Nitrogen dose limit set by the interface concentration in plasma nitridation

Statement

An oxide film occupies 0 ≤ x ≤ L. The depth x is measured from the surface facing the plasma, and x = L is the interface with the silicon substrate. Let c(x) be the number of bound nitrogen atoms per unit volume. The interface concentration c(L) is the value approached from the oxide side. The areal dose is the number of nitrogen atoms retained in the oxide per unit area,

Q = ∫₀ᴸ c(x) dx.

The premises are the following.

P1. The film is planar and laterally uniform, it is treated as a continuum, and the treatment leaves its thickness L unchanged.

P2. The nitrogen profile in the film is c(x) = c₀ exp(−x/ℓ), with surface concentration c₀ > 0 and a decay length ℓ > 0 that does not depend on the dose.

P3. The interface concentration must satisfy c(L) ≤ c_max, where c_max > 0 is a prescribed limit.

Under P1 and P2, the requirement P3 is equivalent to

Q ≤ Q_max = c_max ℓ [exp(L/ℓ) − 1].   (1)

Equality holds when c(L) = c_max. Three further results accompany (1).

(a) Q_max increases with L, decreases with ℓ and exceeds c_max L. A target dose above c_max L therefore sets an upper limit on the decay length.

(b) In the capture model defined below, which produces the profile P2 for any pulse shape, the limit is reached when the number of atoms that have entered the film per unit area is c_max ℓ exp(L/ℓ).

(c) If the surface concentration is also restricted, by c₀ ≤ c_s with c_s > c_max, the largest dose that any decay length admits is (c_s − c_max)L/ln(c_s/c_max).

Proof of the dose limit

Write u = L/ℓ for the thickness in units of the decay length. By P1 the dose is an integral over the fixed interval from 0 to L. Inserting P2 gives

Q = c₀ ∫₀ᴸ exp(−x/ℓ) dx = c₀ ℓ [1 − exp(−u)].   (2)

Setting x = L in P2 gives c(L) = c₀ exp(−u), or

c₀ = c(L) exp(u).   (3)

Substitution of (3) into (2) eliminates the surface concentration:

Q = c(L) ℓ exp(u) [1 − exp(−u)] = c(L) ℓ [exp(u) − 1].   (4)

Since u > 0, the factor ℓ[exp(u) − 1] is positive, and by P1 and P2 it does not change as the dose grows. Multiplying both sides of c(L) ≤ c_max by this factor preserves the inequality and yields (1). Conversely, dividing (1) by the same factor returns P3. This proves the equivalence, together with the case of equality.

Dividing (4) by the expression for Q_max gives the interface concentration at any dose,

c(L) = c_max Q/Q_max.   (5)

At the limit, the profile is c(x) = c_max exp[(L − x)/ℓ], and its surface value is c_max exp(u).

Dependence on thickness and decay length

To prove (a), put ℓ = L/u in (1):

Q_max = c_max L g(u),   g(u) = [exp(u) − 1]/u = ∫₀¹ exp(us) ds.   (6)

The integral form follows by direct integration over s. It shows that g tends to 1 as u tends to 0, and differentiation under the integral sign gives

g′(u) = ∫₀¹ s exp(us) ds > 0.

Thus g is strictly increasing, and g(u) > 1 for u > 0. Raising L at fixed ℓ raises both L and g, so Q_max increases. Raising ℓ at fixed L lowers u, so Q_max decreases. As ℓ tends to infinity, Q_max approaches c_max L from above; this is the dose of a film filled uniformly to the concentration c_max.

The inequality exp(us) ≥ 1 + us gives g(u) ≥ 1 + u/2, so g grows without bound. Being continuous and strictly increasing, it takes each value above 1 once. For a target dose Q_t > c_max L, the equation

[exp(u_t) − 1]/u_t = Q_t/(c_max L)   (7)

therefore has a single positive root u_t. The target satisfies (1) when u ≥ u_t, that is, when ℓ ≤ L/u_t. A target with Q_t ≤ c_max L satisfies (1) for every decay length. This completes the proof of (a).

The relative sensitivities follow from ln Q_max = ln c_max + ln ℓ + ln[exp(u) − 1]. Because ∂u/∂ln L = u and ∂u/∂ln ℓ = −u,

∂ln Q_max/∂ln L = S,   ∂ln Q_max/∂ln ℓ = 1 − S,   S = u/[1 − exp(−u)].   (8)

For u > 0 one has 1 − exp(−u) < u, so S > 1. A small fractional loss of thickness thus causes a larger fractional loss of permitted dose.

Pulsed treatment in a capture model

The model keeps P1 and replaces P2 with three premises on the transport of nitrogen.

M1. Nitrogen atoms enter the film at x = 0 with a flux J₀(t), counted net of any reflection. They move toward the interface with a transit time taken as zero.

M2. A moving atom becomes bound within a depth step dx with probability dx/ℓ. The length ℓ is independent of depth, of time and of the nitrogen already bound.

M3. The film contains no nitrogen at t = 0, and bound atoms stay where they are captured. Atoms that reach x = L pass into the substrate and do not return.

Let J(x,t) be the flux of moving atoms. By M1 no moving atoms are stored in a slab of thickness dx, so the flux lost across the slab equals the rate of binding in it per unit area. By M2 this rate is J dx/ℓ. Hence

∂J/∂x = −J/ℓ,   ∂c/∂t = J/ℓ,

where the second equation uses the immobility of bound atoms stated in M3. The first equation, with J(0,t) = J₀(t), has the solution J(x,t) = J₀(t) exp(−x/ℓ). Integrating the second from the nitrogen-free initial state gives

c(x,t) = (Φ/ℓ) exp(−x/ℓ),   Φ = ∫₀ᵗ J₀(t′) dt′.   (9)

This is P2 with c₀ = Φ/ℓ. The time dependence of the plasma enters through the fluence Φ, so two pulse trains of equal fluence and equal ℓ leave the same profile.

Inserting c₀ = Φ/ℓ in (2) gives the retained dose Q = Φ[1 − exp(−u)]. The time integral of J(L,t) gives the number of atoms per unit area passed to the substrate, Φ exp(−u) = ℓ c(L). These two amounts add up to Φ, as conservation of atoms requires. Applying P3 to (9) at x = L yields

Φ ≤ Φ_max = c_max ℓ exp(L/ℓ) = Q_max + c_max ℓ,   (10)

which proves (b). At the limit, the entering fluence exceeds the retained dose by the transmitted amount c_max ℓ.

For rectangular pulses of period T, let the flux be J_on during a time τ in each period and zero for the remainder. Each pulse then adds the fluence J_on τ. The largest whole number of pulses that satisfies (10), and the duration of that many periods, are

N_max = ⌊Φ_max/(J_on τ)⌋,   t_max = N_max T,   (11)

where ⌊y⌋ is the greatest integer not exceeding y.

Limit with a surface ceiling

Equation (1) allows an arbitrarily large dose as ℓ tends to zero, because the surface concentration c_max exp(u) then grows without bound. For result (c), add a further premise.

P4. The surface concentration must satisfy c₀ ≤ c_s, where c_s > c_max is a prescribed ceiling.

By (3), P3 and P4 together require c₀ ≤ min[c_max exp(u), c_s]. Equation (2) converts this into

Q ≤ min(Q_max, Q_s),   Q_s = c_s ℓ [1 − exp(−L/ℓ)].   (12)

The two bounds coincide when c_max exp(u) = c_s, that is, at the decay length

ℓ* = L/ln(c_s/c_max).   (13)

For ℓ > ℓ* one has c_max exp(u) < c_s, so Q_max is the smaller bound, and it decreases with ℓ by (a). For ℓ < ℓ* the smaller bound is Q_s. It equals c_s ∫₀ᴸ exp(−x/ℓ) dx and increases with ℓ, since the integrand does so at every x > 0. The permitted dose therefore rises up to ℓ* and falls beyond it. Substituting ℓ = ℓ* and exp(u) = c_s/c_max in (1) gives its maximum,

Q* = (c_s − c_max) L/ln(c_s/c_max),   (14)

which proves (c).

Numerical illustration

Consider a model oxide of thickness L = 1.5 nm, treated in a low-energy nitrogen plasma with pulses of duration τ = 0.2 ms and period T = 1 ms. The assumed parameters are a decay length ℓ = 0.4 nm, an interface limit c_max = 2.0 × 10²⁰ cm⁻³, a surface ceiling c_s = 2.0 × 10²² cm⁻³ and an entering flux J_on = 1.0 × 10¹⁴ cm⁻² s⁻¹. Premises M1 to M3 are taken to hold at concentrations up to c_s. All results below belong to this model.

The reduced thickness is u = 3.75, so exp(u) = 42.5. Equation (1) gives

Q_max = 3.32 × 10¹⁴ cm⁻².

This is g(u) = 11.1 times the uniform-film dose c_max L = 3.00 × 10¹³ cm⁻². The surface concentration at the limit is 8.50 × 10²¹ cm⁻³. It lies below c_s, so the interface condition sets the permitted dose.

By (10), the entering fluence at the limit is Φ_max = 3.40 × 10¹⁴ cm⁻², of which 8.00 × 10¹² cm⁻² passes into the substrate. Each pulse supplies 2.00 × 10¹⁰ cm⁻². Equation (11) then allows about 17008 pulses, or a treatment time of 17.0 s.

The sensitivities (8) are 3.84 for the thickness and −2.84 for the decay length. For a film thinner by 0.1 nm, equation (1) gives 2.57 × 10¹⁴ cm⁻², a reduction of 22.7 percent.

Suppose the target dose is Q_t = 5.0 × 10¹⁴ cm⁻². Reaching it by a longer treatment at the same decay length would, by (5), raise the interface concentration to 3.01 × 10²⁰ cm⁻³, above c_max. Equation (7) has the root u_t = 4.28, so P3 requires ℓ ≤ 0.350 nm. Solving Q_s = Q_t in (12) shows that P4 requires ℓ ≥ 0.251 nm. The target meets both conditions for decay lengths between these two values. This interval contains ℓ* = 0.326 nm, at which the permitted dose takes its largest value, Q* = 6.45 × 10¹⁴ cm⁻².

How much dose does each decay length permit? The figure shows the two bounds in (12) against ℓ for L = 1.5 nm, c_max = 2.0 × 10²⁰ cm⁻³ and c_s = 2.0 × 10²² cm⁻³; the permitted dose is the lower of the two curves. It rises along Q_s to the crossing at ℓ*, then falls along Q_max, and lies above the target Q_t only between ℓ = 0.251 nm and ℓ = 0.350 nm.

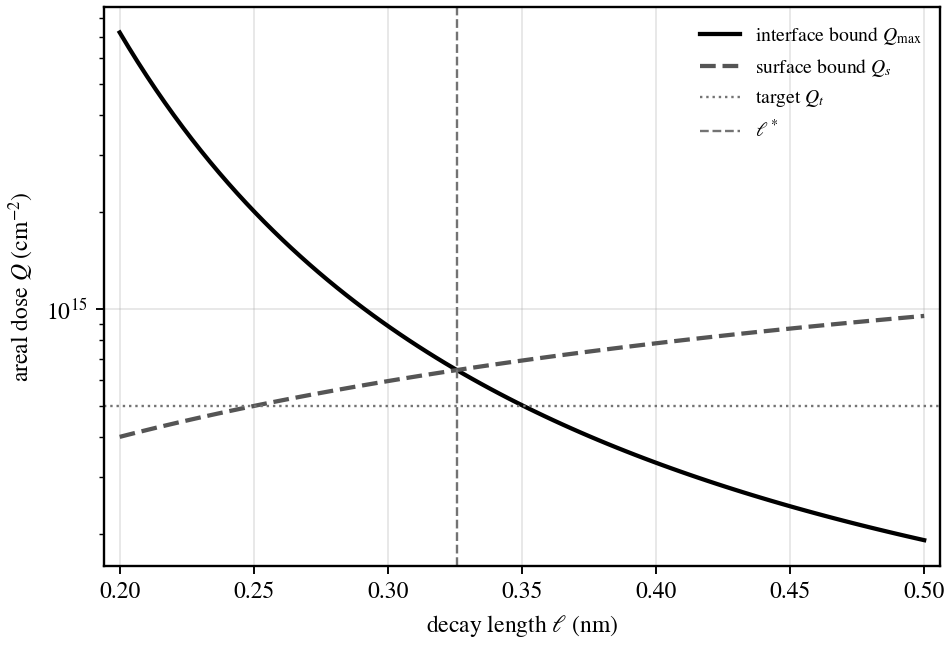

